Rounding in the Newton reciprocal

Student: For a divisor D in [1/2, 1], I start from x_0 = 48/17 − (32/17)D and iterate x_(i+1) = x_i(2 − D x_i). The claim is |1 − D x_i| ≤ 17^(−2^i). Four iterations give 17^(−16), far below the last bit of a double-precision significand. Why should I worry about anything else?

Lecturer: Because that claim assumes exact arithmetic. Let us find the line that uses it. Write e_i = 1 − D x_i for the residual. What is e_0?

Student: e_0 = 1 − (48/17)D + (32/17)D². It equals 1/17 at D = 1/2 and at D = 1. The derivative vanishes at D = 3/4, where e_0 = −1/17. So |e_0| ≤ 1/17. But why call the seed optimal?

Lecturer: Suppose another linear seed had a smaller largest residual. The difference of the two residuals would be D times a linear function, and it would have the signs +, −, + at D = 1/2, 3/4, 1. Since D is positive, the linear function would change sign twice, which is impossible. Now do one iteration.

Student: D x_i = 1 − e_i, so

e_(i+1) = 1 − (1 − e_i)(1 + e_i) = e_i².

Squaring repeatedly gives the claim.

Lecturer: That line is where the assumption enters. It takes the product D x_i, the difference 2 − D x_i and the final product as if each were stored without rounding.

Student: Then give me a divider that does round, and tell me exactly what it does.

Lecturer: Take a significand of 53 bits and round each multiplication and each subtraction separately to nearest, without overflow or underflow. The divisor D is itself a stored number. Each operation returns its true result times (1 + δ), with |δ| ≤ u and u = 2^(−53), which is 1.11 × 10⁻¹⁶. Call the rounded iterates y_i and their residuals r_i = 1 − D y_i. The symbols x_i and e_i stay reserved for exact arithmetic. One step, with the index i dropped, is

t = D y (1 + δ₁)
s = (2 − t)(1 + δ₂)
y' = y s (1 + δ₃).

Student: With D y = 1 − r, the difference becomes 2 − t = 1 + r − (1 − r)δ₁. So

r' = 1 − (1 − r)[1 + r − (1 − r)δ₁](1 + δ₂)(1 + δ₃).

Lecturer: Keep the terms of first order in the δ's.

Student: I get

r' = r² + η, with η = (1 − r)²δ₁ − (1 − r²)(δ₂ + δ₃).

The square is still there, and η is new.

Lecturer: And the bound on η does not vanish with r: from |δ| ≤ u alone, it tends to 3u as r → 0. This η is the first-order correction made in one step.

Student: One step, yes. But I run four. Three roundings a step, four steps: shouldn't the bound be 12u, plus whatever the seed adds?

Lecturer: Test that by following the deviation from exact arithmetic, d_i = r_i − e_i. Subtract e_(i+1) = e_i² from your rounded step.

Student: r_i² − e_i² = 2e_i d_i + d_i². The last term is of second order in u, so

d_(i+1) = 2e_i d_i + η_(i+1),

and at this order I may put e_i for r_i inside η_(i+1).

Lecturer: So an old deviation is multiplied by 2e_i before the new one is added. A deviation in the seed reaches the fourth iterate with the factor 2e_3 · 2e_2 · 2e_1 · 2e_0 = 16e_0^15. The roundings do not simply add up.

Student: The seed worries me, though. Neither 48/17 nor 32/17 has a finite binary expansion.

Lecturer: Then count its errors too. Each stored coefficient has a relative error of at most u. The product with D rounds once and the subtraction rounds once. To first order, the error in y_0 is at most

[48/17 + 2(32/17)D + x_0]u = [96/17 + (32/17)D]u.

Multiply by D to get the residual. The result increases with D, so its largest value is at D = 1:

|d_0| ≤ (128/17)u.

Student: That is worse than 3u already.

Lecturer: Follow it through. The triangle inequality applied to η_(i+1) gives

|η_(i+1)| ≤ [(1 − e_i)² + 2(1 − e_i²)]u = (1 − e_i)(3 + e_i)u.

This decreases as e_i rises through the interval we need. For the first iteration, put in e_0 = −1/17. For later ones, e_i is a square, hence not negative, and the bound is 3u.

Student: Let b_i u be the bound on |d_i|. Then b_0 = 128/17, and

b_1 = (18/17)(50/17) + (2/17)(128/17) = 4
b_2 = 3 + 2 · 17^(−2) · b_1
b_3 = 3 + 2 · 17^(−4) · b_2
b_4 = 3 + 2 · 17^(−8) · b_3.

So it settles towards 3, not 12.

Lecturer: Now set the two bounds side by side for the double-precision divider.

i = 0: exact arithmetic 0.0588; rounding correction 8.36 × 10⁻¹⁶
i = 1: exact arithmetic 0.00346; rounding correction 4.44 × 10⁻¹⁶
i = 2: exact arithmetic 1.20 × 10⁻⁵; rounding correction 3.36 × 10⁻¹⁶
i = 3: exact arithmetic 1.43 × 10⁻¹⁰; rounding correction 3.33 × 10⁻¹⁶
i = 4: exact arithmetic 2.06 × 10⁻²⁰; rounding correction 3.33 × 10⁻¹⁶

Student: Through i = 3 the correction bound is the smaller one. At i = 4 it is 1.62 × 10⁴ times the bound I quoted. So the fourth iteration was pointless?

Lecturer: No. At D = 1 the exact residual after three iterations is 17^(−8), which is larger than u. The fourth iteration removes that error. What it cannot promise is a residual of 17^(−16). To first order in u, the promise becomes

|r_4| ≤ 17^(−16) + b_4 u,

which is 3.33 × 10⁻¹⁶.

Student: But these are worst cases. Perhaps the δ's never conspire, and the old bound survives after all. You have shown me a larger bound, not a larger error.

Lecturer: A fair objection. Take D = 1 − u, which is a 53-bit number because the spacing just below 1 is u. Which stored numbers are candidates for its reciprocal?

Student: The spacing just above 1 is 2u, so the candidates are y = 1 and y = 1 + 2u. The first has residual 1 − D = u. The second has

1 − (1 − u)(1 + 2u) = −u + 2u².

Lecturer: The residual 1 − D y falls as y rises, and these two neighbours have residuals of opposite sign. Every other stored y therefore has a residual farther from zero than one of these two. No stored y can have |r| below u − 2u².

Student: And u − 2u² is 5400 times 17^(−16). So the old bound fails for this D whatever the roundings do, and even if the algorithm picks the best number available.

Lecturer: Provided the answer is stored in 53 bits. That is the assumption showing itself in the output format alone.

Student: Then I'll run a fifth iteration.

Lecturer: Put r_4 into your own formula.

Student: r_5 = r_4² + η_5. After four iterations r_4 is of first order in u, apart from the 17^(−16), so squaring it disposes of the old error. But η_5 brings three fresh roundings, again bounded by 3u at first order. I am back where I was.

Lecturer: So change the arithmetic instead of the iteration count. Suppose the datapath carries g extra significand bits in the seed and in all the iterations. What changes?

Student: u becomes 2^(−g)u in the correction, and 17^(−16) stays.

Lecturer: Choose a target. The error of the reciprocal is |y_4 − 1/D| = |r_4|/D, at most 2|r_4| because D ≥ 1/2. The 53-bit numbers between 1 and 2 are spaced by 2u. If we want an error of at most half a spacing before the final rounding, we need |r_4| ≤ u/2.

Student: That is 5.55 × 10⁻¹⁷. With two extra bits the bound is 8.33 × 10⁻¹⁷, too large. With three it is 4.17 × 10⁻¹⁷, which passes. So g = 3.

Lecturer: To first order in the roundoff, yes. Rounding y_4 to 53 bits then adds at most another half spacing, so the stored reciprocal lies within one spacing of 1/D.

Student: Suppose I have no room for a wider multiplier output register. Can I arrange the same iteration so that it rounds less?

Lecturer: Use a fused multiply-add, which forms a product and a sum and rounds once at the end. Compute

q = (1 − D y)(1 + δ₁)
y' = (y + y q)(1 + δ₂).

Without the δ's this is y + y(1 − D y) = y(2 − D y), the iteration you already have.

Student: Since 1 − D y = r, I find

r' = 1 − (1 − r)[1 + r(1 + δ₁)](1 + δ₂),

and to first order

r' = r² − r(1 − r)δ₁ − (1 − r²)δ₂.

Now the first rounding is multiplied by r. It fades as the iteration converges.

Lecturer: In the fourth iteration, with e_3 between 0 and 17^(−8), the new correction is at most (1 + e_3 − 2e_3²)u, or 1.11 × 10⁻¹⁶. Earlier deviations still carry the factor 2e_3. As r → 0, the bound for separate roundings tends to 3u, and that for the fused form tends to u.

The single step from r to r' is plotted here for positive r and a significand of 53 bits, with each bound formed as r² plus the largest first-order rounding correction made in that step. As r decreases, both rounded bounds first follow r² and then level off, at 3u for separate roundings and at u for the fused form, while r² alone keeps falling. At r = 17^(−8), the largest exact residual that enters the fourth iteration, both are already flat.

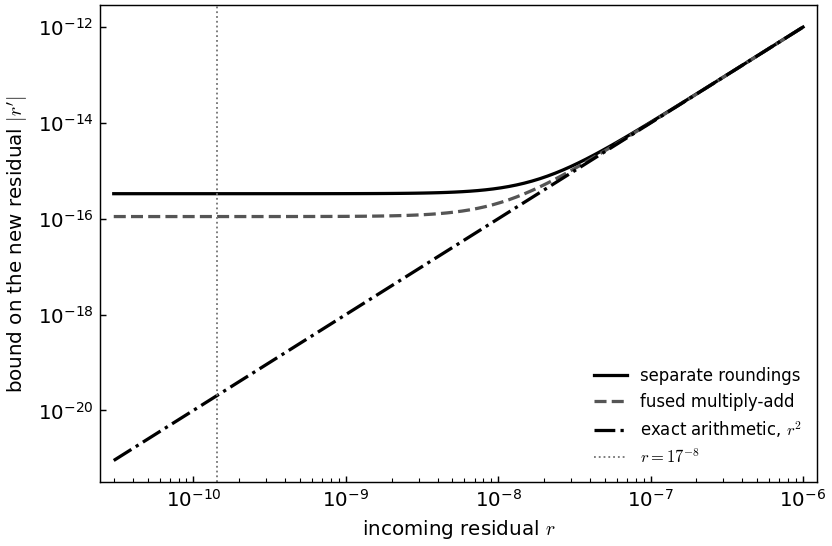

Student: And D = 1 − u showed that no 53-bit answer can guarantee less than u − 2u². So what I should write beside the theorem is this: the squaring law governs the error I inherit, and the last step's rounding governs the error I create.

Lecturer: With separate roundings, write it as r_4 = e_0^16 + η_4 + 2e_3 d_3, to first order in u. The first term is the theorem. The other two are what exact arithmetic had set to zero.